# Nambu doubling: a wrong hole block and a lost Shiba level

## The problem

For $N$ fermion modes with $\{c_i,c_j^\dagger\}=\delta_{ij}$ and $\{c_i,c_j\}=0$, take

$$H=\sum_{ij}h_{ij}c_i^\dagger c_j+\frac12\sum_{ij}\left(\Delta_{ij}c_i^\dagger c_j^\dagger+\Delta_{ij}^*c_jc_i\right),\tag{1}$$

with $h$ Hermitian and $\Delta$ antisymmetric. A star conjugates each entry, and energies are measured from the chemical potential. We want the excitation energies, the ground energy $E_0$ and $Z=\mathrm{Tr}\,e^{-H/k_BT}$, traced over the whole Fock space. **The first attempt below is wrong.** Answer each prompt before reading on.

Model a Mn adatom on Pb as a classical spin, fixed along a unit vector $\mathbf n$ and coupled to one orbital of a singlet superconductor. In the basis $(\uparrow,\downarrow)$, with Pauli matrices $\boldsymbol\sigma$,

$$h=\varepsilon+J\,\mathbf n\cdot\boldsymbol\sigma,\qquad \Delta=i\Delta_0\sigma_y,\qquad \sigma_y=\begin{pmatrix}0&-i\\ i&0\end{pmatrix}.\tag{2}$$

Here $\varepsilon$ is the orbital energy, $J>0$ the exchange field and $\Delta_0>0$ a fixed pairing amplitude. Write $R=\sqrt{\varepsilon^2+\Delta_0^2}$, and call an excitation with energy below $\Delta_0$ a Shiba level. Point the spin along $y$.

## The wrong attempt

**Step 1.** Reorder half of the normal term:

$$\sum_{ij}h_{ij}c_i^\dagger c_j=\frac12\sum_{ij}h_{ij}\left(c_i^\dagger c_j-c_jc_i^\dagger\right)+\frac12\mathrm{Tr}\,h.$$

**Step 2.** Introduce the Nambu column $\Psi=(c_1,\dots,c_N,c_1^\dagger,\dots,c_N^\dagger)^T$ and read off the blocks:

$$H=\frac12\Psi^\dagger M_{\rm w}\Psi+\frac12\mathrm{Tr}\,h,\qquad M_{\rm w}=\begin{pmatrix}h&\Delta\\-\Delta^*&-h\end{pmatrix}.$$

**Step 3.** Every block commutes with $\sigma_y$, so replace $\sigma_y$ by its eigenvalue $s=\pm1$:

$$\begin{pmatrix}\varepsilon+sJ&is\Delta_0\\-is\Delta_0&-\varepsilon-sJ\end{pmatrix}.$$

The eigenvalues are $\pm A_s$, with $A_s=\sqrt{(\varepsilon+sJ)^2+\Delta_0^2}$.

**Step 4.** Take $A_\pm$ as the excitation energies, and fill the negative levels with weight one half:

$$E_0^{\rm w}=\varepsilon-\tfrac12(A_++A_-).\qquad\text{(wrong)}$$

Since $A_\pm\ge\Delta_0$, the attempt concludes that no exchange field, however strong, binds a Shiba level.

## The symptom

> **Predict.** What should happen to the spectrum if the spin is turned from $y$ to $z$?

Nothing. A spin rotation $u\in SU(2)$ turns $\mathbf n$ and multiplies the pair operator $c_\uparrow^\dagger c_\downarrow^\dagger$ by $\det u=1$. Hamiltonians with different $\mathbf n$ are therefore unitarily equivalent.

Yet for $\mathbf n$ along $z$, $M_{\rm w}$ splits into blocks on $(c_\uparrow,c_\downarrow^\dagger)$ and $(c_\downarrow,c_\uparrow^\dagger)$ with eigenvalues $J\pm R$ and $-J\pm R$. The lower excitation energy is now $|R-J|$, which can fall below $\Delta_0$. **The Shiba level comes and goes with the choice of spin axis.** Checking that eigenvalues occur in opposite pairs would miss the fault, because $\pm A_s$ pass that check.

> **Predict.** The Fock space has four states. What are their energies?

The pair term annihilates the singly occupied states, whose energies are the eigenvalues of $h$. The empty and doubly occupied states have diagonal energies $0$ and $2\varepsilon$ and are coupled by $\Delta_0$. For any $\mathbf n$ the levels are

$$\varepsilon\pm J\ \ (\text{odd particle number}),\qquad \varepsilon\pm R\ \ (\text{even}),\tag{3}$$

so $E_0=\varepsilon-\max(R,J)$.

Now $A_\pm$ are the lengths of the nonparallel vectors $(\varepsilon\pm J,\Delta_0)$, whose sum has length $2R$ and whose difference has length $2J$. The triangle inequality gives $A_++A_->2\max(R,J)$, hence $E_0^{\rm w}<E_0$. The attempt has produced an energy below the lowest eigenvalue of $H$.

## The faulty line

> **Predict.** Which operator product does entry $(i,j)$ of the lower right block multiply?

It multiplies $c_ic_j^\dagger$, whereas Step 1 contains $c_jc_i^\dagger$. The indices must be exchanged before the block is read off:

$$-\sum_{ij}h_{ij}c_jc_i^\dagger=-\sum_{ij}h_{ji}c_ic_j^\dagger=-\sum_{ij}h_{ij}^*c_ic_j^\dagger.$$

**Step 2 is the faulty line: the hole block is $-h^*$.** The lower left block was right, since antisymmetry turns $\sum\Delta_{ij}^*c_jc_i$ into $-\sum\Delta_{ij}^*c_ic_j$.

The error in the hole block is $h^*-h$, which vanishes for real $h$. In model (2) it equals $-2Jn_y\sigma_y$, so a spin along $z$ hides it and a spin along $y$ exposes it.

## The mended derivation

The Hamiltonian (1) is

$$H=\frac12\Psi^\dagger M\Psi+\frac12\mathrm{Tr}\,h,\qquad M=\begin{pmatrix}h&\Delta\\-\Delta^*&-h^*\end{pmatrix}.\tag{4}$$

$M$ is Hermitian because $\Delta^\dagger=-\Delta^*$. Assume that it has no zero eigenvalue.

> **Predict.** Given an eigenvector $w=(U,V)$ with eigenvalue $E$, construct one with eigenvalue $-E$.

Let $\tau_x$ exchange the upper and lower halves of a column. Conjugating $M$ and exchanging its blocks gives $\tau_xM^*\tau_x=-M$. Therefore $\bar w=\tau_xw^*=(V^*,U^*)$ has eigenvalue $-E$.

Choose orthonormal eigenvectors $w_n$ for the $N$ positive eigenvalues $E_n$. With their partners they form an orthonormal basis. Define

$$b_n=w_n^\dagger\Psi=\sum_i\left(U_{in}^*c_i+V_{in}^*c_i^\dagger\right).$$

Taking the adjoint shows that $\bar w_n^\dagger\Psi=b_n^\dagger$, so the negative eigenvalues supply no new modes. Orthonormality gives

$$\{b_m,b_n^\dagger\}=w_m^\dagger w_n=\delta_{mn},\qquad\{b_m,b_n\}=w_m^\dagger\bar w_n=0.$$

> **Predict.** What constant appears when $H$ is written in terms of $b_n^\dagger b_n$?

Insert $M=\sum_nE_n(w_nw_n^\dagger-\bar w_n\bar w_n^\dagger)$ into (4). Each mode contributes $\tfrac12E_n(b_n^\dagger b_n-b_nb_n^\dagger)=E_n(b_n^\dagger b_n-\tfrac12)$, so

$$\boxed{H=\sum_{E_n>0}E_nb_n^\dagger b_n+E_0,\qquad E_0=\frac12\mathrm{Tr}\,h-\frac12\sum_{E_n>0}E_n.}\tag{5}$$

Each mode is independently empty or occupied. Its thermal occupation is $1/(e^{E_n/k_BT}+1)$, and

$$\boxed{\ln Z=-\frac{E_0}{k_BT}+\sum_{E_n>0}\ln\left(1+e^{-E_n/k_BT}\right).}\tag{6}$$

> **Predict.** Which sign changes in Step 3?

Because $\sigma_y^*=-\sigma_y$, the hole block is $-\varepsilon+J\sigma_y$, and the matrix becomes

$$\begin{pmatrix}\varepsilon+sJ&is\Delta_0\\-is\Delta_0&-\varepsilon+sJ\end{pmatrix}.$$

The exchange field now multiplies the identity; the slip had made it act as a shift of $\varepsilon$. The eigenvalues are $sJ\pm R$, and the excitation energies are $|R-J|$ and $R+J$, as for a spin along $z$. Equations (5) and (6) give

$$E_0=\varepsilon-\max(R,J),\qquad Z=2e^{-\varepsilon/k_BT}\left(\cosh\frac{R}{k_BT}+\cosh\frac{J}{k_BT}\right).$$

Both agree with the four levels (3), which also establish them at the zero mode $J=R$.

## The size of the error

Assume $\Delta_0$ = 1.4 meV, $\varepsilon$ = 0.4 meV and $J$ = 1.0 meV. The results belong to this model and are not measured properties of Mn on Pb. Take $T$ = 2 K and the spin along $y$. The wrong column uses $A_\pm$ in place of $E_n$.

| Quantity | Wrong | Mended | Wrong minus mended |
|---|---|---|---|
| Lower excitation (meV) | 1.523 | 0.456 | 1.067 |
| Upper excitation (meV) | 1.980 | 2.456 | -0.476 |
| $E_0$ (meV) | -1.352 | -1.056 | -0.296 |
| $\ln Z$ | 7.84 | 6.20 | 1.65 |

The model has a Shiba level at 0.326 times $\Delta_0$. The slip pushes it above $\Delta_0$ and makes its thermal occupation too small by a factor of 460.

> **Predict.** What else does the attempt lose as $J$ grows?

At $J=R$, here 1.46 meV, the Shiba level reaches zero, and by (3) the ground state changes from even to odd particle number. The wrong energies stay at or above $\Delta_0$ for every $J$, so the attempt misses this change of ground state altogether.

The excitation energies are plotted against $J$ for a spin along $y$, with $\Delta_0$ = 1.4 meV and $\varepsilon$ = 0.4 meV held fixed. The wrong and mended energies agree at $J=0$, but the mended level $|R-J|$ then drops below $\Delta_0$, reaches zero at $J=R$ and rises again. The wrong level $A_-$ only touches $\Delta_0$, at $J=\varepsilon$, and never falls below it.

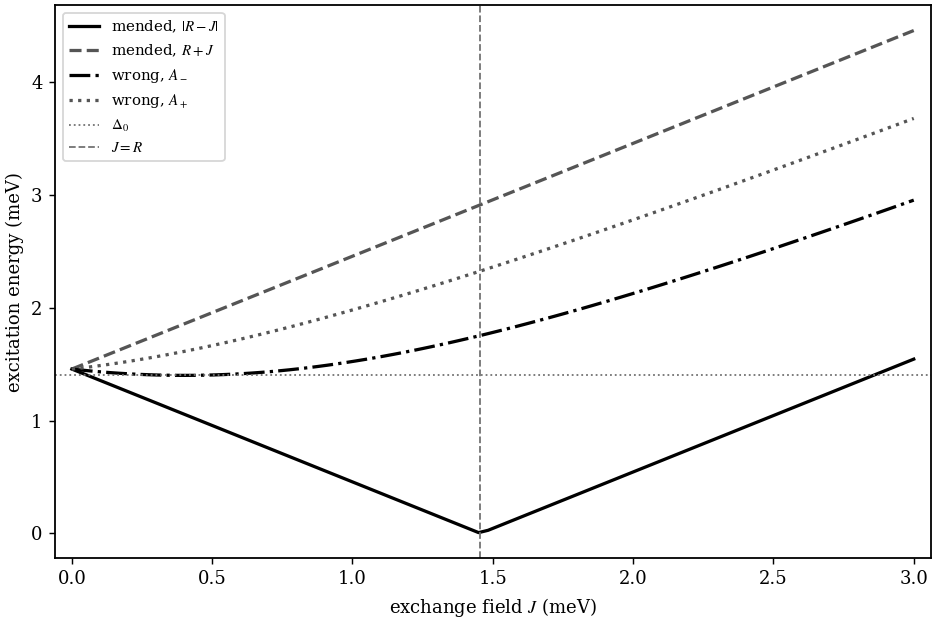

